Dissolution valence from the mass change in displacement plating

In displacement plating, ions of one metal are reduced onto a substrate by electrons that the substrate supplies as it dissolves. A microbalance carrying the substrate records the mass deposited minus the mass lost. We show that, under four stated premises, this difference and the independently known amount deposited together determine the mean charge of the departing ions. We then solve a model of silver on a copper-coated quartz crystal in which the mass and the mean charge can be calculated separately and compared.

The general balance

Consider an interval of time in which N moles of a metal of molar mass M_N deposit from ions of valence n, while N_j moles of the substrate, of molar mass M_S, enter the solution as ions of charge number j. The amount N is taken as known independently of the balance, and the mass change Δm is positive for a gain. The dissolved amount and the effective dissolution valence are

N_S = Σ N_j,   z = (Σ j N_j)/N_S.   (1)

Thus z is the mean charge number of the ions at the moment they leave. We take N > 0 and N_S > 0 and adopt four premises.

(a) The electrode is at open circuit and its double-layer capacitance is set to zero, so electrons are consumed as fast as they are released.

(b) Oxidation of the substrate is the sole source of electrons, and the plating reaction is the sole sink.

(c) The charge held by oxidised substrate atoms still attached to the crystal is the same at both ends of the interval.

(d) The balance weighs each attached metal atom with its atomic mass, whatever its charge state, and no solvent, counter-ion or other product contributes to Δm.

Premises (a) to (c) give the electron balance, and (d) gives the mass balance:

nN = z N_S,   (2)

Δm = N M_N − N_S M_S.   (3)

Substituting N_S = nN/z into (3) gives Δm/N = M_N − n M_S/z, and hence

z = n M_S/(M_N − Δm/N).   (4)

The right side of (4) can be formed from any pair of readings, whether or not (b) and (c) hold. We call it the mass reading z_m. By (3),

z_m ≡ n M_S/(M_N − Δm/N) = nN/N_S.   (5)

Now keep (a) and (d), but let another reduction consume Q_r moles of electrons, and let the charge stored in attached, oxidised substrate atoms grow by Q_s moles of elementary charges. The electron balance becomes nN + Q_r = z N_S + Q_s, so that

z_m = z + (Q_s − Q_r)/N_S.   (6)

For silver on copper we take n = 1 and atomic masses of 107.868 amu and 63.546 amu, which give M_N = 107.87 g/mol and M_S = 63.55 g/mol. Copper leaving as Cu⁺ then corresponds to Δm/N = 44.32 g/mol, and copper leaving as Cu²⁺ to 76.10 g/mol. The crystal gains mass for any mixture of the two.

A model with one intermediate and two exits

A non-integer z requires at least two exits of different charge. We connect two such exits to the metal through a single adsorbed Cu(I) intermediate, of surface concentration Γ. From here on, all amounts, masses and rates are per unit area, which leaves the ratio Δm/N unchanged. The model has four irreversible steps:

Ag⁺(aq) + e⁻ → Ag,   rate J = k_m c
Cu → Cu(I)(ads) + e⁻,   rate r₀ = b x
Cu(I)(ads) → Cu⁺(aq),   rate r₁ = k_d Γ
Cu(I)(ads) → Cu²⁺(aq) + e⁻,   rate r₂ = k x Γ

Silver deposition is taken to be limited by transport, with mass-transfer coefficient k_m and a constant bath concentration c. The two oxidations share the factor x = exp[αF(E − E₀)/RT], where E is the electrode potential, E₀ a fixed reference potential, α > 0 a common transfer coefficient, F the Faraday constant, R the gas constant and T the temperature. The constants b, k and k_d are positive and independent of potential. Neither the deposit nor the intermediate blocks the copper, and dissolved copper does not return.

Premises (a), (b) and (d) are built into the model. Premise (c) holds when Γ has the same value at both ends of the interval. The balances of electrons and of the intermediate read

J = r₀ + r₂,   dΓ/dt = r₀ − r₁ − r₂.   (7)

The first fixes the potential through x = J/(b + kΓ). Introduce

Γ₀ = b/k,   g = Γ/Γ₀,   τ = k_d t,   s = J/(k_d Γ₀).

The parameter s measures the silver flux against the desorption flux at Γ = Γ₀. In units of k_d Γ₀ the three copper rates are

r₀ = s/(1 + g),   r₁ = g,   r₂ = s g/(1 + g),   (8)

and the second of equations (7) becomes

dg/dτ = s(1 − g)/(1 + g) − g = (p − g)(q + g)/(1 + g).   (9)

The factorisation requires pq = s and q − p = 1 + s, with the positive solution

p = [√(s² + 6s + 1) − 1 − s]/2,   q = [√(s² + 6s + 1) + 1 + s]/2.   (10)

The right side of (9) equals s at g = 0 and −1 at g = 1, so its zero p lies between 0 and 1. It is positive for 0 ≤ g < p and negative for g > p, so the steady state g = p is stable.

The steady state

First we count ions. At g = p every atom that enters the intermediate leaves it, r₀ = r₁ + r₂, and by (8) the fraction that leaves as Cu²⁺ is r₂/r₀ = p. Definition (1) gives the steady valence

z∞ = (1 − p) + 2p = 1 + p = [1 − s + √(s² + 6s + 1)]/2.   (11)

The inverse relation is s = p(1 + p)/(1 − p), which increases with p. The valence therefore rises monotonically with the silver concentration, from z∞ ≈ 1 + s at small s to z∞ ≈ 2 − 2/s at large s. The cause is the potential: the branching ratio is r₂/r₁ = kx/k_d = p/(1 − p), so a larger silver flux goes with a larger x, which speeds the second oxidation and leaves the desorption constant unchanged.

Next we weigh. The mass changes at the rate M_N J − M_S(r₁ + r₂). Using (8) and p/s = (1 − p)/(1 + p),

Δm/N = M_N − M_S [p/s + p/(1 + p)] = M_N − M_S/(1 + p).   (12)

Inserting (12) into (5) with n = 1 gives z_m = 1 + p. The mass reading equals the counted valence (11) for every s, as the general statement (4) requires. The kinetic constants set the value of z, but none of them enters the conversion from mass to valence.

For numbers we assume the model parameters k_m = 0.001 cm/s, k_d = 1 s⁻¹ and Γ₀ = 0.05 nmol/cm². The results that follow are those of this model. In the table, z∞ comes from (11), Δm/N from the rates in the first form of (12), and z_m from (5).

c (mol/m³)    s    z∞    Δm/N (g/mol)    z_m
0.01    0.20    1.148    52.53    1.148
0.1    2.0    1.562    67.17    1.562
1    20    1.913    74.65    1.913

The start-up in closed form

Let the crystal be immersed at t = 0 with Γ = 0, and count all amounts from that instant. The intermediate now accumulates, so premise (c) is not met and the model tests the extended relation (6).

Equation (9) separates as dτ = (1 + g) dg/[(p − g)(q + g)]. With the abbreviations

U = −ln(1 − g/p),   V = ln(1 + g/q),

partial fractions give two integrals, each taken from 0 to g:

∫ dg′/[(p − g′)(q + g′)] = (U + V)/(p + q),
∫ g′ dg′/[(p − g′)(q + g′)] = (pU − qV)/(p + q).   (13)

Their sum is τ. By (8), the first integral multiplied by sΓ₀ is the time integral of r₀, the amount of copper oxidised so far, which is N_S + Γ. The second, multiplied by sΓ₀, is the time integral of r₂, which is N₂. Therefore

τ = [(1 + p)U + (1 − q)V]/(p + q),
N_S/Γ₀ = s(U + V)/(p + q) − g,
N₂/Γ₀ = s(pU − qV)/(p + q).   (14)

Together with g = p[1 − exp(−U)], N₁ = N_S − N₂ and N = Jt = sΓ₀τ, these equations give the whole history as U runs from 0 to ∞.

Adding the last two lines of (14) and comparing with the first shows that

N = N_S + N₂ + Γ = N₁ + 2N₂ + Γ.   (15)

Each dissolved Cu⁺ ion has paid for one silver atom, each Cu²⁺ ion for two, and each adsorbed Cu(I) for one, although the last is still on the balance. The counted valence is z = 1 + N₂/N_S, and dividing (15) by N_S gives

z_m = z + Γ/N_S.   (16)

This is (6) with Q_s = Γ and Q_r = 0.

The counted valence itself differs from its steady value. From (14),

z − z∞ = (N₂ − pN_S)/N_S = Γ₀(pg − sV)/N_S.   (17)

Since ln(1 + g/q) < g/q for g > 0, we have sV < sg/q = pg. It follows that z∞ < z < z_m at every finite t > 0. The first inequality reflects the ratio r₂/r₁ = s/(1 + g), which falls as the intermediate builds up. The second reflects the stored charge.

At short times g ≈ sτ, and the total exit rate in (8) is approximately (1 + s)g. Then N_S/Γ₀ ≈ s(1 + s)τ²/2 and z_m ≈ 2/[(1 + s)τ]. The mass reading diverges as t → 0, because the silver deposit grows linearly in time while the copper loss grows quadratically.

How soon after immersion does the mass reading give the valence of the departing ions? The plot shows z_m and z against time for c = 0.1 mol/m³ (s = 2.0) and k_d = 1 s⁻¹. The counted valence stays close to z∞ = 1.562 over the range shown, whereas z_m starts well above 2 and approaches z only slowly, as the gap Γ/N_S between the curves falls from 0.570 at 1 s to 0.022 at 20 s.

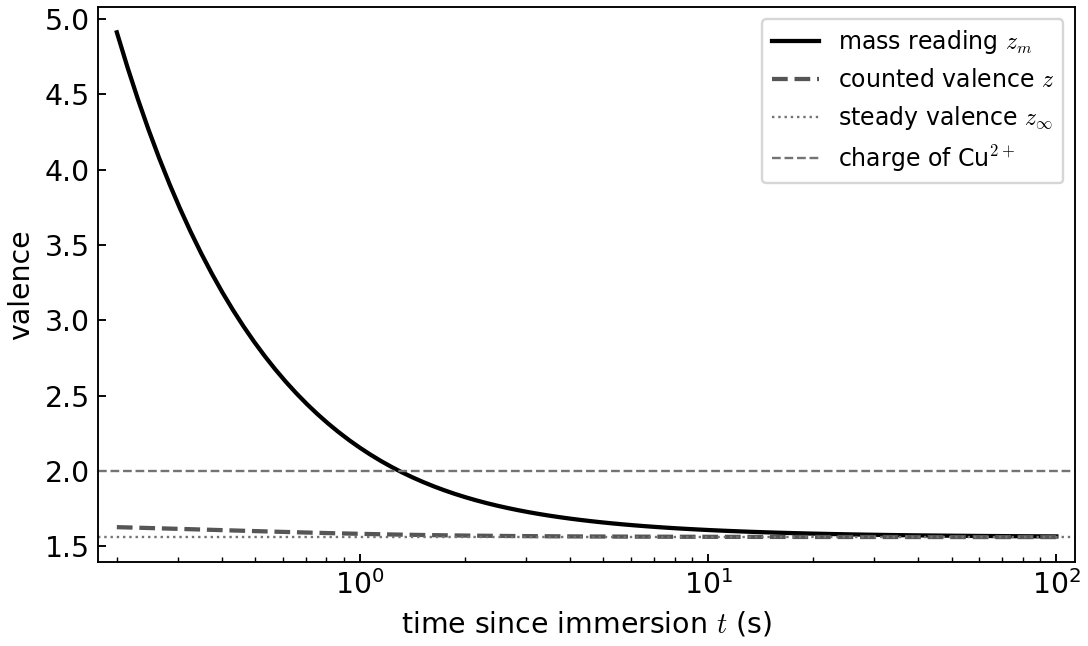

Take the middle concentration of the first table, for which J = 0.10 nmol/(cm² s), p = 0.5616 and q = 3.562. Solving the first line of (14) for U at each time, and forming Δm from (3), gives the following values.

t (s)    N (nmol/cm²)    Δm (ng/cm²)    z    Γ/N_S    z_m
0.2    0.0200    1.899    1.628    3.285    4.912
1    0.100    7.836    1.583    0.570    2.154
5    0.500    34.78    1.565    0.093    1.658
20    2    135.5    1.562    0.022    1.585
100    10    672.9    1.562    0.004    1.566

In the first row z_m exceeds 2, although no ion in the model carries more than two charges. For a crystal with the linear response Δf = −C_f Δm and an assumed sensitivity C_f = 0.05 Hz cm²/ng, the last row corresponds to a fall in frequency of 33.6 Hz.

The approach to the steady value follows from (16) and (17), which combine to N − z∞N_S = Γ₀B with B = (1 + p)g − sV. Thus

(z_m − z∞)/z_m = BΓ₀/N.   (18)

The derivative dB/dg = 1 + p − s/(q + g) is at least 1, since s/q = p. Hence B rises from zero to the limit B∞ = p(1 + p) − s ln(1 + p/q), here 0.584. The coverage settles exponentially, but the offset of the cumulative reading decays as 1/N. It is below 1 percent once N exceeds 2.92 nmol/cm², that is, after 29.2 s.

The offset is removed by starting the interval after Γ has settled, which restores premise (c). The increments of Δm and N between 5 s and 20 s, inserted into (4), give 1.5616, to be compared with z∞ = 1.5616 from (11).

What the two readings determine

By (3), the pair Δm and N fixes the amount of substrate dissolved. It is the electron balance that turns this amount into a valence. Suppose that Q_s = 0 but that a second reduction takes the fraction φ = Q_r/(nN + Q_r) of all electrons released. Equation (6) then gives

z_m = (1 − φ)z.   (19)

Copper leaving entirely as Cu²⁺, with φ = 1 − z∞/2 = 21.9 percent, would produce the same Δm/N as the steady model at the middle concentration. The two readings cannot distinguish these cases, so identifying z_m − 1 with the fraction of Cu²⁺ rests on premise (b) as well as on premise (c).

When the premises hold, errors in the readings propagate through (4). Its derivative with respect to Δm/N is z²/(n M_S), so to first order

δz/z = K [δ(Δm)/Δm − δN/N],   K = z M_N/(n M_S) − 1.   (20)

For silver on copper K rises from 0.697 at z = 1 to 2.39 at z = 2. At the steady valence z∞ = 1.562 it is 1.65, and an overestimate of N by 1 percent lowers the inferred valence by 0.026.